# Diffusion error of the transpiration method at low flow

## Statement

A carrier gas passes over a solid, becomes saturated with its vapour and leaves through an exit capillary of length $L$ and cross section $A$. The vapour is dilute, has its equilibrium pressure $p_{\rm eq}$ at the capillary entrance and is removed completely at the far end. The pressure calculated from the amount of vapour carried over is then

$$
p_{\rm app}=\frac{p_{\rm eq}}{1-e^{-w}},\qquad w=\frac{FL}{DA}.
$$

Here $F>0$ is the volume flow of carrier gas at the temperature and pressure of the capillary, and $D$ is the diffusivity of the vapour in the carrier gas under the same conditions. The dimensionless flow $w$ compares transport by flow with transport by diffusion. The relative error is

$$
\varepsilon=\frac{p_{\rm app}}{p_{\rm eq}}-1=\frac{1}{e^{w}-1}>0,
$$

so the apparent pressure is too high at every finite flow.

## Conventions and common premises

- The molar rate $\dot n$ of vapour reaching the far end defines the apparent pressure: $p_{\rm app}=\dot n RT/F$. This is the pressure that would follow if flow alone carried the vapour.
- The gases are ideal, and the vapour consists of one molecular species. The solid and the capillary share the temperature $T$. The total pressure $P$ is constant along the capillary.
- A flow $F_{\rm m}$ metered at $T_{\rm m}$ and $P_{\rm m}$ is converted by $F=F_{\rm m}(T/T_{\rm m})(P_{\rm m}/P)$, which expresses conservation of the molar carrier flow.
- The coordinate $x$ runs from the entrance, $x=0$, to the far end, $x=L$. The gas velocity $u=F/A$ points towards positive $x$ and is uniform over the cross section.
- The vapour neither reacts nor exchanges with the capillary wall. Its molar concentration is $c_{\rm eq}=p_{\rm eq}/RT$ at $x=0$ and zero at $x=L$.
- The state is steady. Dilute means that the vapour's own contribution to the gas velocity is dropped; its leading effect is derived further below.

## First derivation: integration of the flux equation

Let $c(x)$ be the molar concentration of vapour. Its flux density is the sum of a flow term and Fick's diffusion term,

$$
J=uc-D\frac{dc}{dx}.
$$

In the steady state, with no exchange at the wall, $J$ has the same value at every $x$. Multiplication by $-e^{-ux/D}/D$ turns the right-hand side into a total derivative:

$$
\frac{d}{dx}\left(c\,e^{-ux/D}\right)=-\frac{J}{D}\,e^{-ux/D}.
$$

Integration from $0$ to $L$ uses the two end values of $c$ and gives

$$
0-c_{\rm eq}=-\frac{J}{D}\int_0^L e^{-ux/D}\,dx=-\frac{J}{u}\left(1-e^{-uL/D}\right).
$$

Hence

$$
J=\frac{u\,c_{\rm eq}}{1-e^{-uL/D}}.
$$

The molar rate is $\dot n=AJ$. With $uA=F$ and $uL/D=FL/(DA)=w$,

$$
\dot n=\frac{F\,c_{\rm eq}}{1-e^{-w}}.
$$

Multiplication by $RT/F$ gives the stated $p_{\rm app}$.

Integration from $x$ to $L$ instead yields the concentration profile

$$
c(x)=c_{\rm eq}\,\frac{1-e^{-u(L-x)/D}}{1-e^{-uL/D}}.
$$

It takes the required values at both ends. Its slope is negative throughout, so diffusion adds to the flow everywhere in the capillary. This is the origin of the positive error.

## Second derivation: counting molecules that escape

This route follows single molecules and uses neither a concentration profile nor Fick's law.

**The walk.** Mark positions $x_k=k\delta$ with $k=0,1,\dots,N$ and $N\delta=L$. A molecule hops from $k$ to $k+1$ at rate $a$ and from $k$ to $k-1$ at rate $b$. Its mean displacement grows at the rate $(a-b)\delta$, and the variance of its displacement grows at the rate $(a+b)\delta^2$. A molecule that drifts with velocity $u$ and spreads with diffusivity $D$ requires

$$
(a-b)\delta=u,\qquad (a+b)\delta^2=2D,
$$

and therefore

$$
a=\frac{D}{\delta^2}+\frac{u}{2\delta},\qquad b=\frac{D}{\delta^2}-\frac{u}{2\delta}.
$$

Both rates are positive for $\delta<2D/u$.

**The chance of escape.** Let $h$ be the probability that a molecule which has just entered position 1 reaches position $N$ before it returns to position 0. Put $r=b/a$, so that $0<r<1$. The next hop from $k$ goes forward with probability $a/(a+b)$ and backward with probability $b/(a+b)$. The mean of $r^k$ after this hop is

$$
\frac{a\,r^{k+1}+b\,r^{k-1}}{a+b}=\frac{b\,r^k+a\,r^k}{a+b}=r^k .
$$

The mean of $r^k$ thus keeps its initial value $r$. The walk ends at $0$ or $N$ with probability one, because from every interior position a finite run of forward hops has a positive probability. Since $r^k$ is bounded, its mean at the end of the walk equals its initial value:

$$
r=h\,r^N+(1-h)\cdot 1,\qquad\text{so}\qquad h=\frac{1-r}{1-r^N}.
$$

**The rate of escape.** The saturated entrance cell holds the amount $c_{\rm eq}A\delta$, so vapour enters position 1 at the molar rate $a\,c_{\rm eq}A\delta$. Molecules that return to position 0 rejoin the saturated gas, and any later entry is already contained in this rate. In the steady state the far end receives the fraction $h$ of the entries:

$$
\dot n=a\,c_{\rm eq}A\delta\,\frac{1-b/a}{1-r^N}
=\frac{(a-b)\delta\,A\,c_{\rm eq}}{1-r^N}
=\frac{F\,c_{\rm eq}}{1-r^N}.
$$

**The continuous limit.** With $\delta=L/N$ the hop rates give

$$
r=\frac{1-w/(2N)}{1+w/(2N)},\qquad
\lim_{N\to\infty}N\ln r=-w .
$$

Therefore $r^N\to e^{-w}$, and

$$
\dot n=\frac{F\,c_{\rm eq}}{1-e^{-w}},\qquad p_{\rm app}=\frac{\dot nRT}{F}=\frac{p_{\rm eq}}{1-e^{-w}} .
$$

The denominator now has a direct meaning. The quantity $1-e^{-w}$ is the limit of $(1-r)/h$: the escape probability in a capillary of infinite length divided by that in the actual one.

## What each route assumes

Both routes use the common premises: a saturated entrance, complete removal at $x=L$, a uniform and constant velocity, constant $D$, an inert wall and a steady state.

| | First derivation | Second derivation |
|---|---|---|
| Object | Concentration as a continuous function | Independent single molecules |
| Law of motion | Fick's law added to transport by flow | Hops without memory, at constant rates |
| Role of $D$ | Coefficient of the concentration gradient | Half the growth rate of the displacement variance |
| Role of dilution | $u$ does not depend on $c$ | Molecules do not influence one another's hops |
| Mathematical step | Integration of a first-order equation | Escape probability, then $N\to\infty$ |

## Leading effect of finite vapour content

Let $y=p_{\rm eq}/P$ be the mole fraction at the entrance, and define

$$
g(w)=\frac{w}{1-e^{-w}},\qquad \dot n=\frac{DA\,c_{\rm eq}}{L}\,g(w).
$$

If the vapour's own volume flow $\dot nRT/P$ is added to $F$, the dimensionless flow becomes $w_{\rm t}=w+y\,g(w_{\rm t})$. Expansion to first order in $y$ gives

$$
\frac{g(w_{\rm t})}{g(w)}=1+y\,g'(w)+O(y^2),\qquad
g'(w)=\frac{1-e^{-w}-w\,e^{-w}}{(1-e^{-w})^2}.
$$

The coefficient $g'(w)$ tends to $1/2$ for $w\to0$ and to $1$ for $w\to\infty$. The relative correction to $\dot n$ therefore stays proportional to $y$ in the low-flow limit, although $p_{\rm app}$ itself diverges there.

## Consequences for a measurement

**Limits.** For $w\to\infty$, $p_{\rm app}\to p_{\rm eq}$. For small $w$,

$$
\dot n=c_{\rm eq}\left(\frac{DA}{L}+\frac F2+\dots\right).
$$

The first term is pure diffusion through the capillary, and it makes $p_{\rm app}$ diverge as $1/F$. The initial slope of $\dot n$ against $F$ is half the slope $c_{\rm eq}$ reached at high flow.

The full molar rate lies above both of its limiting lines, leaving the low-flow expansion $1+w/2$ and approaching the line $w$ for flow alone as the flow increases. Plotted against $w$ is $\dot n$ in units of $DAc_{\rm eq}/L$, with $D$, $A$, $L$ and $c_{\rm eq}$ held fixed. The height of the full curve above the line $w$, divided by $w$, is the relative error $\varepsilon$.

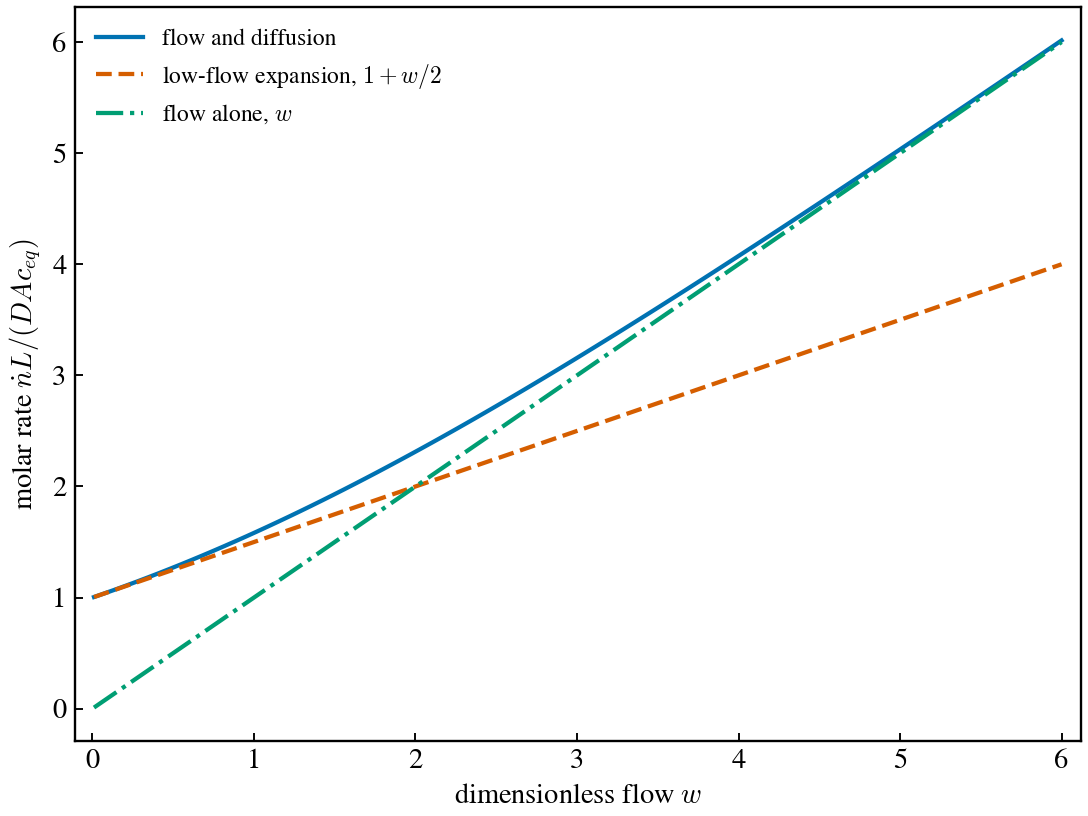

**Least flow for a chosen error.** Solving $\varepsilon=1/(e^w-1)$ for the flow gives

$$
F_{\min}=\frac{DA}{L}\ln\left(1+\frac1\varepsilon\right).
$$

**Correction without $D$.** Let $p_1$ be the apparent pressure at flow $F$ and $p_2$ that at $2F$, with the same capillary, temperature and pressure. Since $1-e^{-2w}=(1-e^{-w})(1+e^{-w})$,

$$
\frac{p_1}{p_2}=1+e^{-w},\qquad
p_{\rm eq}=p_1\left(2-\frac{p_1}{p_2}\right).
$$

The readings must satisfy $p_2<p_1<2p_2$. Small reading errors propagate as

$$
\delta p_{\rm eq}=-2e^{-w}\,\delta p_1+\left(1+e^{-w}\right)^2\delta p_2 .
$$

As $w\to0$ the coefficient of $\delta p_2$ approaches 4, so the correction amplifies reading errors at low flow.

## Consequences for thermochemical functions

Consider sublimation of a pure solid of unit activity. The apparent standard Gibbs energy is $-RT\ln(p_{\rm app}/p^\circ)$, and the apparent enthalpy is $RT^2\,d\ln p_{\rm app}/dT$. Let the molar carrier flow and $P$ be held constant, so that $F\propto T$, and let $D\propto T^m$. Then $w\propto T^{1-m}$, and the errors, apparent minus true, are

$$
\delta G=RT\ln(1-e^{-w}),\qquad
\delta H=(m-1)RT\,\frac{w}{e^w-1},\qquad
\delta S=\frac{\delta H-\delta G}{T}.
$$

Because $e^w-1>w$, the enthalpy error for $m>1$ lies between zero and $(m-1)RT$. The Gibbs energy error has no lower bound as $w\to0$. A bounded error of the slope can thus accompany an unbounded error of the absolute pressure.

## Model calculation: a metal-organic solid in hydrogen

The model represents a source of solid trimethylindium carried by hydrogen at 300 K and 100 kPa. The equilibrium pressure, 300 Pa, and the diffusivity, 0.4 cm²/s, are assumed parameters. The results are those of the model, not measured properties of trimethylindium. The capillary has a diameter of 4 mm and a length of 20 mm, which gives $DA/L=$ 25.1 mm³/s.

| $F$ / (mm³/s) | $w$ | $p_{\rm app}$ / Pa | $\varepsilon$ |
|---:|---:|---:|---:|
| 10 | 0.398 | 913.9 | 2.05 |
| 20 | 0.796 | 546.7 | 0.822 |
| 50 | 1.99 | 347.5 | 0.158 |
| 100 | 3.98 | 305.7 | 0.0191 |
| 200 | 7.96 | 300.1 | 3.50 × 10⁻⁴ |

For a permitted relative error of 0.01, the least flow is 116 mm³/s.

The entrance mole fraction is 0.00300. At a flow of 20 mm³/s the first-order effect of finite vapour content changes $\dot n$ by the relative amount 0.00189.

With an assumed exponent $m=$ 1.75, the thermochemical errors at the same flow are $\delta G=$ −1.50 kJ/mol, $\delta H=$ 1.22 kJ/mol and $\delta S=$ 9.07 J/(mol K).

The two-flow correction is illustrated by a separate pair of invented readings, 400 Pa at a flow $F$ and 330 Pa at $2F$. They satisfy the required inequalities and give $w=$ 1.55 at the lower flow and $p_{\rm eq}=$ 315 Pa, without a value of $D$, $A$ or $L$.